# Drift against crystal growth: limits and scaling of the resistance maximum

An amorphous plug in a phase-change cell changes its resistance in two opposing ways. Structural relaxation raises its resistivity, and crystal growth shortens it. The model below combines both processes for a partial-reset multilevel state with a plug of 5 nm.

## Model and conventions

Time $t$ runs from the end of the reset pulse, and the temperature is constant afterwards. The premises are:

- The plug has a constant cross-section $A$ and an initial length $u$. Current flows along its length, and the read is ohmic.
- Growth starts at $t=0$ from the ends of the plug. The speeds of all fronts add up to a constant total rate $v$, so the remaining length is $u-vt$. No crystals nucleate inside.
- The remaining amorphous material has the uniform resistivity $\rho_a(t)=\rho_1(t/t_1)^\nu$ with $\nu>0$. Here $\rho_1$ is its value at a reference time $t_1$.
- The resistance of the crystallised part and of the leads is first set to zero.

For $0<t<u/v$ the resistance is then

$$R(t)=\frac{\rho_1 u}{A}\left(\frac{t}{t_1}\right)^{\nu}\left(1-\frac{vt}{u}\right).$$

The numbers use an assumed drift exponent $\nu$ = 0.1 and an assumed total growth rate $v$ = 10⁻⁶ nm/s at 358 K. The reference time is $t_1$ = 1 s. All numerical results below belong to this model cell.

## Dimensional analysis

The seven dimensional quantities $R,\rho_1,A,u,v,t,t_1$ involve three independent dimensions: resistance, length and time. They form four dimensionless groups, which can be chosen as

$$\frac{RA}{\rho_1u},\qquad s=\frac{vt}{u},\qquad \theta=\frac{vt_1}{u},\qquad \frac{A}{u^2}.$$

The exponent $\nu$ is a further dimensionless parameter. One-dimensional current flow removes the separate dependence on $A/u^2$, and the model becomes

$$\frac{RA}{\rho_1u}=\theta^{-\nu}f(s),\qquad f(s)=s^\nu(1-s).$$

The variable $s$ is the crystallised fraction of the initial plug. The reference time enters through the factor $\theta^{-\nu}$, which scales the whole curve and leaves its shape unchanged. The time of the maximum must therefore have the form $t^*=(u/v)\,\Phi(\nu)$. Doubling $u$ doubles $t^*$, and doubling $v$ halves it.

The natural unit of time is $u/v$, the time at which the plug vanishes. In the model cell it is 5.00 × 10⁶ s.

## The maximum

The slope on a double-logarithmic plot is the apparent drift exponent:

$$m(s)=\frac{d\ln R}{d\ln t}=\nu-\frac{s}{1-s}.$$

It falls steadily from $\nu$ at $s\to0$ to $-\infty$ at $s\to1$. It therefore has one zero, where $R$ changes from rising to falling:

$$s^*=\frac{\nu}{1+\nu},\qquad t^*=\frac{\nu}{1+\nu}\,\frac{u}{v}.$$

Inserting $s^*$ into $f$ gives the height

$$R^*=\frac{\rho_1u}{A}\left(\frac{u}{vt_1}\right)^\nu\frac{\nu^\nu}{(1+\nu)^{1+\nu}}.$$

Hence $R^*\propto u^{1+\nu}v^{-\nu}$ at fixed $\rho_1$, $t_1$, $A$ and $\nu$. One power of $u$ comes from the length of the resistor. The additional power $\nu$ comes from the longer time available for drift.

For the plug of 5 nm the maximum lies at $t^*$ = 4.55 × 10⁵ s. The crystallised fraction is then 9.09 %, which corresponds to 0.455 nm of lost length. Relative to the reading at $t_1$, the resistance has risen by the factor

$$\frac{R^*}{R(t_1)}=\left(\frac{s^*}{\theta}\right)^\nu\frac{1-s^*}{1-\theta},$$

which equals 3.34. A maximum after the first reading requires $\theta<s^*$, or $t_1<t^*$.

How do drift and growth combine to produce the maximum? The plot shows the resistance relative to its reading at $t_1$, with both processes and with each one alone, for $u$ = 5 nm, $\nu$ = 0.1 and $v$ = 10⁻⁶ nm/s. The combined curve first follows drift alone, then bends away from it, peaks at $t^*$ and falls steeply as the plug nears its end.

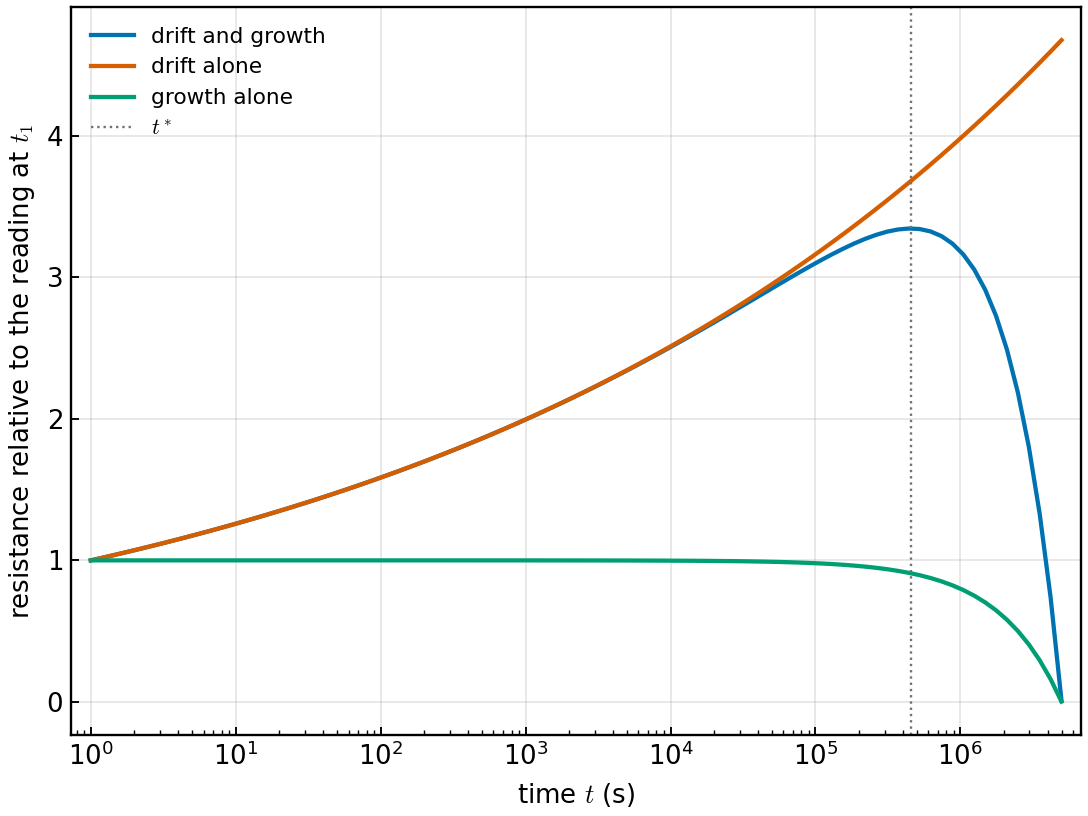

## Early and late times

**Early regime, $s\ll1$.** Expansion of the apparent exponent gives

$$m=\nu-s-s^2-\dots$$

Growth thus lowers the apparent exponent by the crystallised fraction, to leading order. The relevant comparison is between $s$ and $\nu$. For $\nu\ll1$, growth cancels drift while most of the plug is still amorphous.

A useful marker is the time at which $m=\nu/2$. Setting $s/(1-s)=\nu/2$ gives

$$t_{1/2}=\frac{\nu}{2+\nu}\,\frac{u}{v},\qquad \frac{t_{1/2}}{t^*}=\frac{1+\nu}{2+\nu}.$$

**Late regime, $x=1-s\ll1$.** Here

$$f=x(1-x)^\nu=x\left(1-\nu x+\dots\right).$$

The resistance falls linearly with the remaining length, and drift supplies the correction $-\nu x$. A marker for the decline is $m=-1$, which occurs at $s=(1+\nu)/(2+\nu)$.

**Near the maximum.** Let $y=\ln(t/t^*)$. Differentiating $m=\nu-s/(1-s)$ with respect to $y$, using $ds/dy=s$, gives at the maximum

$$\frac{d^2\ln R}{dy^2}=-\nu(1+\nu),\qquad
\frac{d^3\ln R}{dy^3}=-\nu(1+\nu)(1+2\nu).$$

Suppose that a reading can resolve a relative drop $\varepsilon$ from the maximum. The limits of the unresolved interval satisfy $\ln(R/R^*)=\ln(1-\varepsilon)$. With

$$w=\sqrt{\frac{-2\ln(1-\varepsilon)}{\nu(1+\nu)}},$$

the expansion to second order in $w$ is

$$y_\pm=\pm w-\frac{1+2\nu}{6}w^2.$$

The leading width in logarithmic time grows as $\nu^{-1/2}$ for small $\nu$, provided $w\ll1$. The second term shortens the late side and lengthens the early side. For $\varepsilon$ = 0.01, numerical solution of the full equation places the limits at 2.85 × 10⁵ s and 6.74 × 10⁵ s.

## Small and large drift exponent

**Small $\nu$.** The position and height expand as

$$s^*=\nu-\nu^2+\dots,\qquad
\ln f(s^*)=\nu\ln\nu-\nu-\frac{\nu^2}{2}+\dots$$

The estimate $t^*\approx\nu u/v$ is too long by the factor $1+\nu$. It gives 5.00 × 10⁵ s for the model cell, compared with the full result of 4.55 × 10⁵ s. At $\nu=0$ the maximum disappears from the interior, and the resistance falls linearly from the start.

**Large $\nu$.** This formal limit shows the other end of the formula:

$$s^*=1-\frac1\nu+\frac1{\nu^2}-\dots,\qquad
f(s^*)=\frac{1}{e\nu}\left(1-\frac{1}{2\nu}+\dots\right).$$

The maximum moves towards complete crystallisation. The crossover between the two regimes lies at $\nu=1$, where $s^*=1/2$.

The sensitivity to the exponent follows from the formula for $t^*$:

$$\frac{\partial\ln t^*}{\partial\ln\nu}=\frac{1}{1+\nu}.$$

A small relative error in $\nu$ thus enters $t^*$ with a weight of 0.909 in the model cell. Errors in $u$ enter with weight 1, and errors in $v$ with weight $-1$.

## When the drift gain is used up

After the maximum, the resistance returns to its first reading $R(t_1)$. The corresponding fraction $s_r>s^*$ obeys

$$s_r^\nu(1-s_r)=\theta^\nu(1-\theta),\qquad \theta<s^*.$$

Define $\Lambda=\nu\ln(1/\theta)$. This is the logarithm of the factor by which drift alone would raise the resistivity between $t_1$ and $u/v$. Now let $\nu\to0$ at fixed $\Lambda>0$. Since $\theta=e^{-\Lambda/\nu}$ vanishes faster than any power of $\nu$, the factor $1-\theta$ does not affect the following orders. At leading order $s_r^\nu\to1$, so $s_r\to1-e^{-\Lambda}$. Substituting this value into $s_r^{-\nu}=1-\nu\ln s_r+\dots$ yields

$$s_r=1-e^{-\Lambda}+\nu e^{-\Lambda}\ln\!\left(1-e^{-\Lambda}\right)+\dots$$

The logarithm is negative, so the correction brings the return forward. For large $\Lambda$ the return approaches the end of the plug's life. In the model cell $\Lambda$ = 1.54. The expansion gives $s_r$ = 0.7810, and numerical solution gives 0.7808.

The successive crossovers are:

| Event | Condition | Time in the model cell (s) |
|---|---|---:|
| Apparent exponent halved | $s=\nu/(2+\nu)$ | 2.38 × 10⁵ |
| Resistance maximum | $s=\nu/(1+\nu)$ | 4.55 × 10⁵ |
| Apparent exponent equals $-1$ | $s=(1+\nu)/(2+\nu)$ | 2.62 × 10⁶ |
| Return to the first reading | $s=s_r$ | 3.90 × 10⁶ |
| Plug vanishes | $s=1$ | 5.00 × 10⁶ |

## Fast growth and short plugs: a finite drift onset

The pure power law gives zero resistivity at $t=0$. A finite initial value $\rho_0$ and an onset time $t_0$ remove this feature:

$$\rho_a(t)=\rho_0\left(1+\frac{t}{t_0}\right)^\nu.$$

With $\theta_0=vt_0/u$, the condition for a maximum is

$$\frac{\nu}{s+\theta_0}=\frac1{1-s},$$

and therefore

$$s^*=\frac{\nu-\theta_0}{1+\nu},\qquad
t^*=\frac{\nu u/v-t_0}{1+\nu}.$$

A maximum at positive time requires $\theta_0<\nu$. This condition sets a smallest plug length and, equivalently, a largest growth rate:

$$u_c=\frac{vt_0}{\nu},\qquad v_c=\frac{\nu u}{t_0}.$$

**Long plug or slow growth, $\theta_0\ll\nu$.** The earlier result for $t^*$ is multiplied by $1-\theta_0/\nu$, which is the full effect of the onset on its position.

**Short plug or fast growth, $\theta_0\ge\nu$.** The resistance falls from the start. Its early course is

$$\frac{R(t)}{R(0)}=1-\left(\frac vu-\frac{\nu}{t_0}\right)t+\dots$$

For $\theta_0=\nu$ the linear term vanishes, and the quadratic term produces the fall.

**Near the threshold.** Inserting $s^*$ into the resistance gives

$$\frac{R^*}{R(0)}=\left(\frac{\nu}{\theta_0}\right)^\nu
\left(\frac{1+\theta_0}{1+\nu}\right)^{1+\nu}.$$

For $\theta_0=\nu(1-\eta)$ with $0<\eta\ll1$, the terms linear in $\eta$ cancel in the logarithm. What remains is

$$\ln\frac{R^*}{R(0)}=\frac{\nu}{2(1+\nu)}\eta^2+\dots$$

The position of the maximum moves away from zero linearly in $\eta$, while its height grows quadratically.

With an assumed onset time of 100 ns, the critical growth rate of the plug is 5 mm/s. At the growth rate of the model cell, the relative shift of $t^*$ is −2.00 × 10⁻¹³.

## Low and high resistance contrast

The crystallised part is now given a constant resistivity $\rho_c$ and remains in series with the plug. Relative to $\rho_a(u/v)\,u/A$, the resistance is

$$g(s)=s^\nu(1-s)+\kappa s,\qquad
\kappa=\frac{\rho_c}{\rho_a(u/v)}.$$

The pure power law is used again, with $0<\nu<1$. A constant lead resistance adds a constant to $g$ and leaves the position of the maximum unchanged.

**High contrast, $\kappa\ll1$ at fixed $\nu$.** The condition $f'(s)+\kappa=0$ is expanded about the previous maximum $s_0=\nu/(1+\nu)$. The shift is $-\kappa/f''(s_0)$. With $f''(s_0)=-f(s_0)(1+\nu)^3/\nu$, this becomes

$$\frac{\Delta t^*}{t^*}=\frac{1}{1+\nu}\,
\frac{\rho_c}{\rho_a(t^*)}+\dots$$

The maximum moves to a later time, because each crystallised layer retains part of its resistance. For an assumed ratio $\rho_c/\rho_1$ = 10⁻³, the relative shift is 2.47 × 10⁻⁴.

**Low contrast.** The second derivative is

$$g''(s)=-\nu s^{\nu-2}\left[1-\nu+(1+\nu)s\right]<0.$$

Thus $g'$ falls steadily from $+\infty$ to $g'(1)=\kappa-1$. An interior maximum exists for $\kappa<1$. For $\kappa\ge1$ the resistance rises until the plug has vanished. Just below this crossover, $g''(1)=-2\nu$ gives

$$1-s^*=\frac{1-\kappa}{2\nu}+\dots,\qquad 1-\kappa\ll\nu.$$

## Temperature scaling

Let the growth rate follow an Arrhenius law with activation energy $E$, and let $\nu$ be the same at each constant temperature. For the pure power law with zero crystalline resistance,

$$\frac{t^*(T)}{t^*(T_0)}=
\exp\!\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].$$

A change of $\rho_1$ with temperature scales the resistance and leaves $t^*$ unchanged. For a small temperature step $\Delta T=T-T_0$,

$$\ln\frac{t^*(T)}{t^*(T_0)}=
-\frac{E\,\Delta T}{k_BT_0^2}\left(1-\frac{\Delta T}{T_0}+\dots\right).$$

With an assumed activation energy of 2.5 eV, raising the temperature from 358 K to 368 K changes $t^*$ from 4.55 × 10⁵ s to 5.03 × 10⁴ s.

If the same Arrhenius law is continued and $t_0$ and $\nu$ are held fixed, the onset threshold $v=v_c$ defines a crossover temperature:

$$\frac1{T_c}=\frac1{T_0}-\frac{k_B}{E}
\ln\frac{\nu u}{v(T_0)t_0}.$$

This formula requires a positive right-hand side. In the model cell $T_c$ = 560 K. Below $T_c$ the resistance first rises, and at or above $T_c$ it falls from the start.

## Consequence for multilevel states

Consider two plugs with equal $A$, $v$ and $\rho_a(t)$, written at the same time. Their initial lengths are $u$ and $\lambda u$, with $\lambda>1$. Drift cancels in their resistance ratio:

$$\frac{R_{\lambda u}}{R_u}=\frac{\lambda-s}{1-s},\qquad s=\frac{vt}{u}.$$

This ratio grows from $\lambda$ as the shorter plug crystallises. At the maximum of the shorter plug it equals

$$\lambda+\nu(\lambda-1).$$

For an assumed second level with a plug of 10 nm, the ratio rises from 2 at the start to 2.10 at $t^*$ of the shorter plug. The longer plug reaches its own maximum at 9.09 × 10⁵ s. Between the two maxima, the lower level falls while the upper level still rises. 

The maximum also yields the growth rate from a resistance trace:

$$v=\frac{\nu}{1+\nu}\,\frac{u}{t^*}.$$

Here $\nu$ can be taken from the early regime $s\ll\nu$, where the apparent exponent differs from $\nu$ by $s$ to leading order. The initial length $u$ must be known independently, since the position of the maximum determines the ratio $u/v$.